# One scaled distance sets the spill-over field

In a periodic metal slab cell under an applied field, electrons can collect in the vacuum in front of the artificial potential step. We define the onset $F$ as the vacuum field at which the lowest level of this well reaches the Fermi level. The simple limit $W/ed$, with work function $W$, surface-to-step distance $d$ and elementary charge $e$, only brings the well bottom there; confinement demands more.

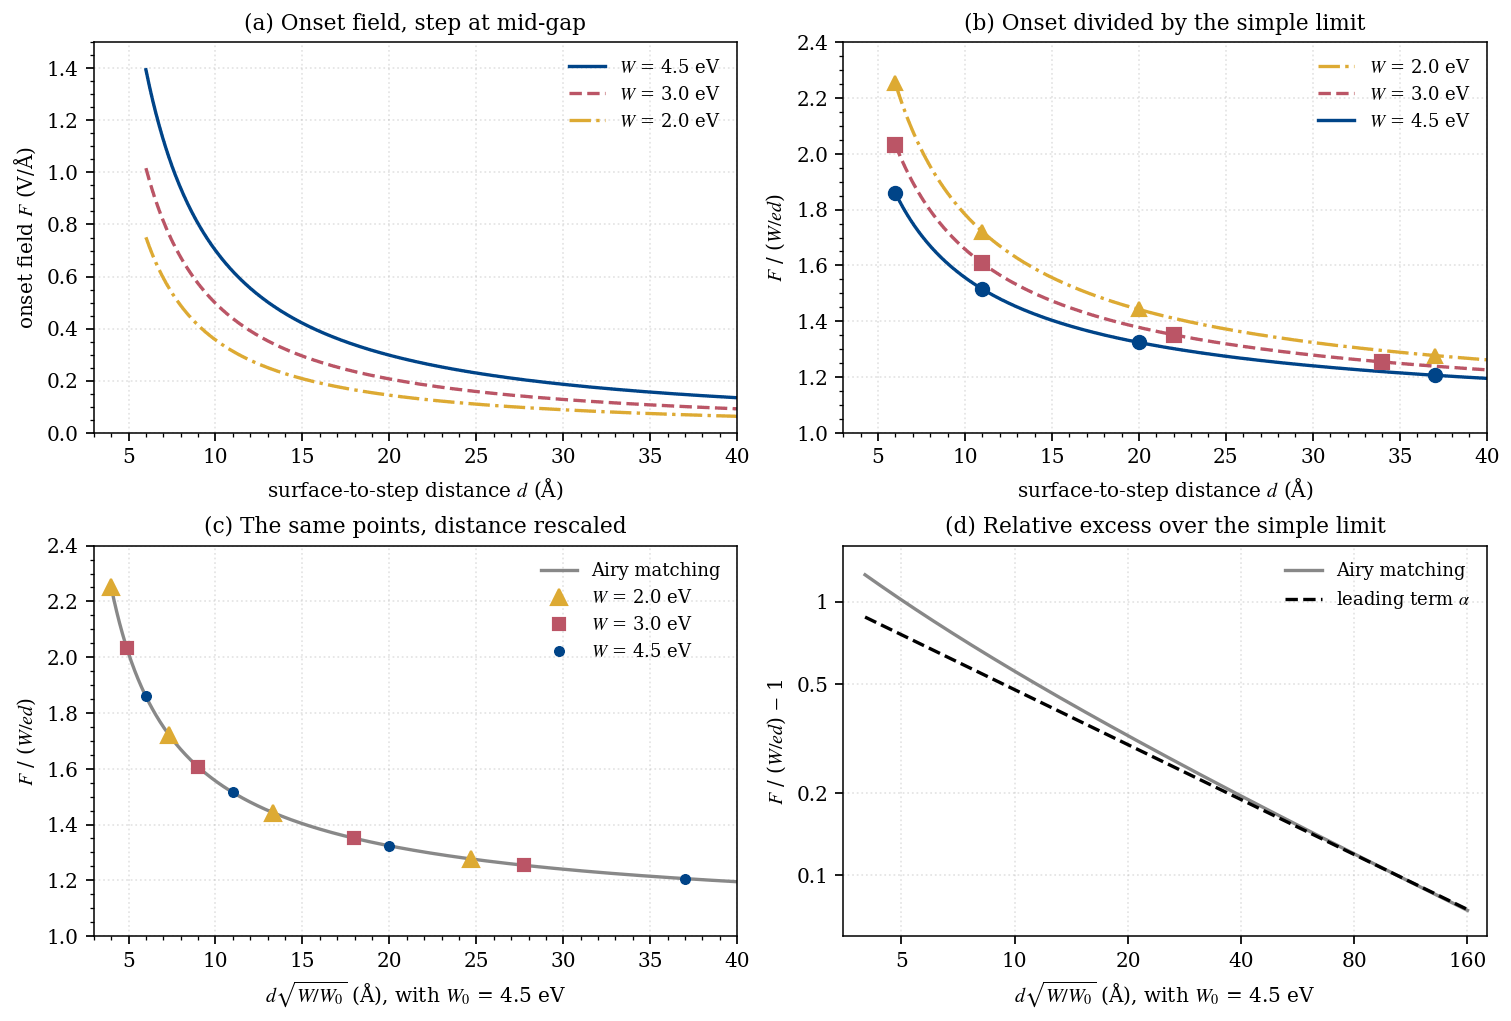

**Figure 1. Onset of electron spill-over from Airy matching, with an abrupt step at mid-gap.** (a) Onset field. (b) Onset relative to $W/ed$; symbols mark selected distances. (c) The same symbols against scaled distance. (d) Relative excess and its leading term $\alpha=2.338\,(\hbar^2/2mWd^2)^{1/3}$, with electron mass $m$, on logarithmic axes. The potential is fixed and linear, and coupling to metal states is neglected.

## Scaling and use

Following the level 1.4 in Fig. 1b from the blue curve, near 15 Å, to the yellow one stretches the distance by $\sqrt{4.5/2.0}=1.5$. With the step at mid-gap, the only length against which $d$ can be measured is $\hbar/\sqrt{2mW}$, so $F/(W/ed)$ depends on $d\sqrt{W}$ alone and the three sets merge in Fig. 1c. At fixed $d\sqrt{W}$, the onset therefore scales as $W^{3/2}$.

For a new case, $W=2.9$ eV and $d=25$ Å, the scaled distance is $25\sqrt{2.9/4.5}\approx20$ Å. The ordinate of the grey curve there (Fig. 1c), multiplied by $2.9/25=0.116$ V/Å, gives an onset of 0.15 V/Å.

The margin closes slowly: since $\alpha\propto d^{-2/3}$, halving it takes $2^{3/2}\approx2.8$ times the distance. Fig. 1d shows where this term suffices and where the full curve is needed. A step ramp of fixed width or an image-potential tail introduces a further length, which breaks the collapse; both lowered the onset in the case tested ($W=4.5$ eV, $d=10$ Å).